Residual entropy of the overscreened SU(N) impurity: the assumption N → ∞

On the model. An SU(N) spin in the antisymmetric representation with Q = qN boxes, 0 < q < 1, couples antiferromagnetically and equally to K = γN ≥ 2 conduction channels. Boltzmann's constant is 1, and the system size goes to infinity before the temperature goes to zero. The premise is the Affleck–Ludwig fusion rule, by which the impurity entropy S is the logarithm of the representation's quantum dimension at level K:

S = Σ(n = 1…Q) ln[sin((N+1−n)θ)/sin(nθ)], θ = π/(N+K). (1)

Write p = 1 − q and a = Nθ = π/(1+γ).

On the singular summand. Since ln sin x diverges at x = 0, split it into ln x + g(x), where g(x) = ln[(sin x)/x] is smooth for 0 ≤ x ≤ a < π. The ln x terms build the binomial coefficient C(N,Q), the degeneracy of the free spin:

S = ln C(N,Q) + G(N) − G(Q) − G(N−Q), (2)

with G(M) = Σ(n = 1…M) g(nθ).

On where large N enters. At fixed q and γ > 0, Stirling's formula and the Euler–Maclaurin formula with g(0) = 0 give

ln C(N,Q) = Ns₀ − ½ ln(2πNpq) + O(1/N),

G(M) = (1/θ) ∫ g(u) du + ½ g(Mθ) + O(1/N),

where s₀ = −q ln q − p ln p and the integral runs from 0 to Mθ. The assumption consists in keeping the terms proportional to N and discarding the rest. Integrating ln u from 0 to a and subtracting its integrals from 0 to qa and from 0 to pa yields as₀, so the pieces recombine:

S/N → s = [F(a) − F(qa) − F(pa)]/a, F(x) = ∫₀ˣ ln sin u du.

This vanishes as γ → 0 because sin(π−u) = sin u, and tends to s₀ as γ → ∞ because g(0) = 0.

On the first correction. Dropping the assumption restores Stirling's logarithm and the endpoint terms ½[g(a) − g(qa) − g(pa)]. The factors pq cancel between them, leaving

S = Ns + δS + O(1/N),

δS = −½ ln[2(N+K) sin(qa) sin(pa)/sin a]. (3)

The correction to S/N is therefore of order (ln N)/N.

The plot below shows S/N against N at q = 1/6 and γ = 5, with the exact sum (1) as points and s + δS/N as a curve. The entropy approaches the limit s = 0.4442 slowly from below and still falls short of it by 7.5 % at N = 60. The correction (3) accounts for most of the shortfall even at N = 6.

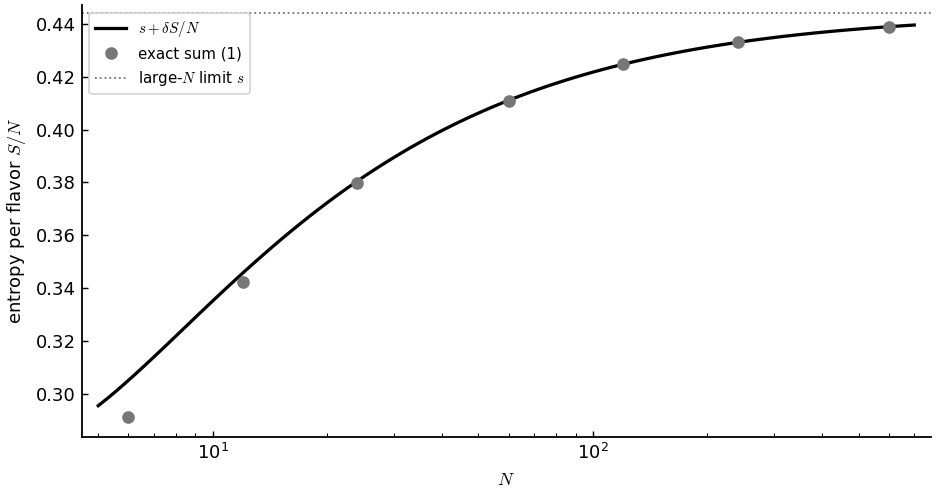

On the expansion about the free moment. For large γ insert g(x) = −x²/6 + O(x⁴) into (2). The sums of squares combine to Q(N−Q)(N+1), so the entropy deficit relative to the free spin is

D = ln C(N,Q) − S = (N+1)pqa²/6 + O(Na⁴).

The large-N result has N(s₀ − s) = Npqa²/6 + O(Na⁴). At order a², finite N thus multiplies the deficit by 1 + 1/N. Expanding (3) gives the same additional term:

δS = −½ ln(2πNpq) − pqa²/6 + O(a⁴).

Its first part belongs to the free spin and drops out of D.

On the size at q = 1/6. Here s₀ = 0.4506 and s₀ − s = (5π²/216)/(1+γ)² + O(a⁴). For γ = 5 this leading term is 0.00635, while the integrals give s₀ − s = 0.00640 and s = 0.4442. With S from (1):

N | S/N | s + δS/N | −δS/(Ns) | D/[N(s₀ − s)]
6 | 0.2912 | 0.3051 | 31.3 % | 1.1685
60 | 0.4109 | 0.4111 | 7.45 % | 1.0168
600 | 0.4389 | 0.4389 | 1.18 % | 1.0017

At N = 6 the correction |δS|/N is 21.7 times the entire large-N departure s₀ − s from the free moment; the two become equal near N = 472. The deficit has the smaller relative correction in each row: the last column exceeds 1 by an amount that agrees with 1/N to within 2 %.